# Appendix: Response of the electroforming time to bias, geometry, temperature and circuit

## A.1 Model

An oxide film of thickness $L$ and area $A$ lies between planar electrodes, with the anode at a voltage $V>0$ relative to the cathode. A vacancy-rich region, the virtual cathode, extends from the cathode to a planar front at distance $x$. Forming is complete when $x=L$. The premises are:

1. The virtual cathode is highly conducting and is treated as an equipotential. No voltage drops at the interfaces.
2. The remaining gap, of width $g=L-x$, is ohmic, with constant conductivity $\sigma$ and no space charge. Its field follows the front without delay and has magnitude $E=V/g$.
3. The temperature $T$ is uniform and imposed from outside.
4. The front advances toward the anode at a speed equal to the drift speed $v$ of an oxygen vacancy in the field $E$.

A vacancy of charge $ze$ hops a distance $a$ with attempt frequency $\nu$ over a barrier $U$. The field lowers the barrier by $zeaE/2$ in one direction and raises it equally in the other. The difference of the two jump rates, multiplied by $a$, is

$$
v=\mu E_0\sinh\frac{E}{E_0},\qquad E_0=\frac{2k_BT}{zea},\qquad \mu=\frac{zea^2\nu}{k_BT}\exp\left(-\frac{U}{k_BT}\right). \tag{1}
$$

The low-field regime is defined by $E\ll E_0$, where $v=\mu E$. This linear law is adopted for the whole growth, and change (g) below determines the resulting error. Then

$$
\frac{dx}{dt}=\frac{\mu V}{L-x}. \tag{2}
$$

Integration from $x=0$ at $t=0$ gives $Lx-x^2/2=\mu Vt$, so that

$$
x(t)=L-\sqrt{L^2-2\mu Vt},\qquad t_f=\frac{L^2}{2\mu V}. \tag{3}
$$

The forming time $t_f$ is half the transit time $L^2/(\mu V)$ in the constant field $V/L$, because each advance narrows the gap and raises the field that drives the next. The time remaining at gap width $g$ is

$$
t_{\mathrm{rem}}(g)=\frac{g^2}{2\mu V}. \tag{4}
$$

The first half of the film therefore takes three quarters of $t_f$.

## A.2 Question

A planar HfO$_2$ test structure is represented by a model film with the assumed parameters $z=$ 2, $a=$ 0.3 nm, $\nu=$ 10¹³ s$^{-1}$ and $U=$ 1.0 eV. All numerical results belong to this model. The reference conditions are $L=$ 40 nm, $V=$ 0.5 V and $T=$ 500 K.

Equation (1) gives $\mu=$ 3.48 × 10⁻¹¹ cm$^2$/(V s) and $E_0=$ 0.144 V/nm. The initial field in units of $E_0$ is $\varepsilon=V/(LE_0)=$ 0.0870, and the reference forming time is $t_f=$ 0.460 s.

*In which direction, and by how much, does the forming time move under each of the following changes?* Each change starts from the reference case, and $t'$ denotes the new forming time.

## A.3 Predictions and calculations

### (a) The voltage is doubled

**Reasoning.** The field doubles at every position of the front. Every step takes half as long, so the time should halve.

**Calculation.** Equation (3) gives $t'/t_f=V/V'=1/2$, or $t'=$ 0.230 s.

### (b) The thickness is doubled

**Reasoning.** The front travels twice as far and, at the same fractional position, meets half the field. Both effects lengthen the time, which should grow fourfold.

**Calculation.** Equation (3) gives $t'/t_f=(L'/L)^2=4$, or $t'=$ 1.84 s. If the voltage is doubled too, the initial field is preserved and the longer path leaves $t'/t_f=2$. Equal initial fields thus give forming times proportional to thickness.

### (c) The temperature is raised to 550 K

**Reasoning.** Faster hopping shortens the time. The exponent $U/(k_BT)=$ 23.2 drops by about 2, so the time should fall by a factor near $\exp(2)$. The prefactor $1/T$ of the mobility acts in the opposite direction.

**Calculation.** Equations (1) and (3) give $t_f\propto T\exp[U/(k_BT)]$. Hence $d\ln t_f/d\ln T=1-U/(k_BT)$, which is negative for $U>k_BT$. For the finite step,

$$
\frac{t'}{t_f}=\frac{T'}{T}\exp\left[-\frac{U}{k_B}\left(\frac1T-\frac1{T'}\right)\right]. \tag{5}
$$

The exponential is 0.121 and the prefactor is 1.10. Their product is 0.133, so $t'=$ 0.0614 s.

### (d) A quarter of the film is vacancy-rich from the start

**Reasoning.** The front is spared the quarter of its path on which it moves most slowly. The time should fall by more than a quarter.

**Calculation.** With the front initially at $x_0$, Eq. (4) gives

$$
\frac{t'}{t_f}=\left(1-\frac{x_0}{L}\right)^2. \tag{6}
$$

For $x_0=L/4$ the ratio is $9/16$. The saving is 43.8 percent, and $t'=$ 0.259 s.

### (e) A series resistor is added

Let $R_0=L/(\sigma A)$ be the initial resistance of the film, and let the source voltage $V$ act through a resistor $R_s=R_0/4$.

**Reasoning.** The resistor takes part of the voltage and slows every step. The time per unit advance is proportional to the total resistance. The gap resistance averaged over front position is $R_0/2$, so an added $R_0/4$ should lengthen forming by one half.

**Calculation.** The current is $I=V/[R_s+g/(\sigma A)]$. The gap field becomes $E=I/(\sigma A)=V/(g+\ell)$, with $\ell=LR_s/R_0$, and

$$
t'=\int_0^L\frac{g+\ell}{\mu V}\,dg=t_f\left(1+\frac{2R_s}{R_0}\right). \tag{7}
$$

The ratio is $3/2$, and $t'=$ 0.690 s.

### (f) The current is limited to twice its initial value

**Reasoning.** The limit is reached when the gap has halved, after $3t_f/4$. The field then stays constant. Without acceleration the remaining $t_f/4$ doubles, so forming should take a quarter longer.

**Calculation.** Since $I=\sigma AE$, a limit of $\kappa\ge1$ times the initial current caps the field at $\kappa V/L$. The cap is reached at $g=L/\kappa$. Adding the accelerating and the uniform stage gives

$$
t'=\frac{L^2-(L/\kappa)^2}{2\mu V}+\frac{L/\kappa}{\mu\kappa V/L}=t_f\left(1+\frac1{\kappa^2}\right). \tag{8}
$$

For $\kappa=2$ the ratio is $5/4$, and $t'=$ 0.575 s. For $\kappa=1$ the field is constant throughout, and the full transit time $2t_f$ is recovered.

Stopping the integrations behind Eqs. (6)–(8) at an intermediate gap gives the front position $x(t)$ for changes (d)–(f), plotted with the reference trajectory of Eq. (3) at the same $L$, $V$ and $T$. The reference front accelerates until it meets the anode at $t_f$, whereas the front starting at $L/4$ arrives at 0.562$\,t_f$ and the front slowed by the resistor arrives at 1.50$\,t_f$. The current-limited front follows the reference up to $x=L/2$ and then continues at constant speed, arriving at 1.25$\,t_f$.

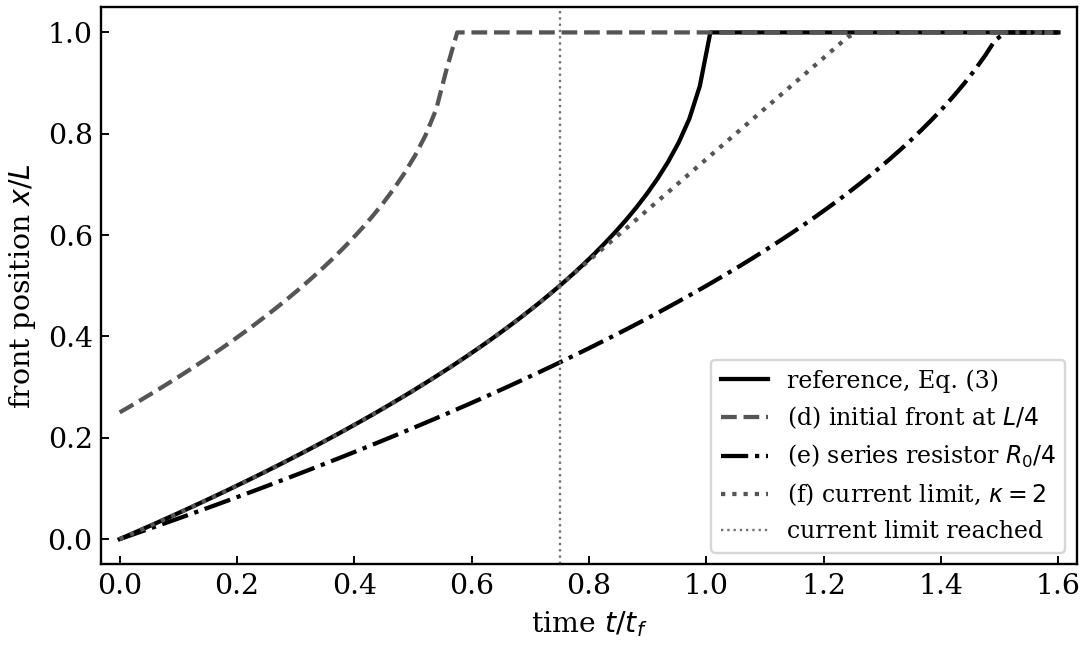

### (g) The linear law is replaced by the full hopping law

**Reasoning.** Because $\sinh y>y$ for $y>0$, the front is faster at every position and the time must fall. The field exceeds $E_0$ when $g<\varepsilon L$. By Eq. (4), that stage lasts $\varepsilon^2t_f$ under the linear law, which suggests a fractional saving of order $\varepsilon^2$, here 0.757 percent.

**Calculation.** With $u=g/L$, integration of $dg/v$ using Eq. (1) gives

$$
\frac{t'}{t_f}=2\varepsilon\int_0^1\frac{du}{\sinh(\varepsilon/u)}. \tag{9}
$$

The fractional saving is $\int_0^1 2u\,(1-y/\sinh y)\,du$, with $y=\varepsilon/u$. The bracket is below 1. It is also below $y^2/6$, since comparison of the power series gives $\sinh y/y\le\exp(y^2/6)$. Using the first bound for $u<\varepsilon$ and the second for $u>\varepsilon$ yields, for $\varepsilon<1$,

$$
0<1-\frac{t'}{t_f}<\varepsilon^2\left(1+\frac13\ln\frac1\varepsilon\right). \tag{10}
$$

The upper bound is 1.37 percent, and numerical integration of Eq. (9) gives a saving of 0.875 percent. Thus Eq. (3) gives the forming time of the hopping model in the limit $\varepsilon\to0$, although the gap field diverges as the front reaches the anode. Under the hopping law, the voltage doubling of change (a) multiplies the time by 0.490 instead of $1/2$.

## A.4 Results

| Change | Effect on forming time | $t'/t_f$ | $t'$ (s) |
|---|---|---|---|
| (a) Voltage doubled | shorter | 0.500 | 0.230 |
| (b) Thickness doubled | longer | 4 | 1.84 |
| (c) Temperature raised to 550 K | shorter | 0.133 | 0.0614 |
| (d) Initial front at $L/4$ | shorter | 0.562 | 0.259 |
| (e) Series resistor $R_0/4$ | longer | 1.50 | 0.690 |
| (f) Current limit, $\kappa=2$ | longer | 1.25 | 0.575 |
| (g) Full hopping law | shorter | 0.991 | 0.456 |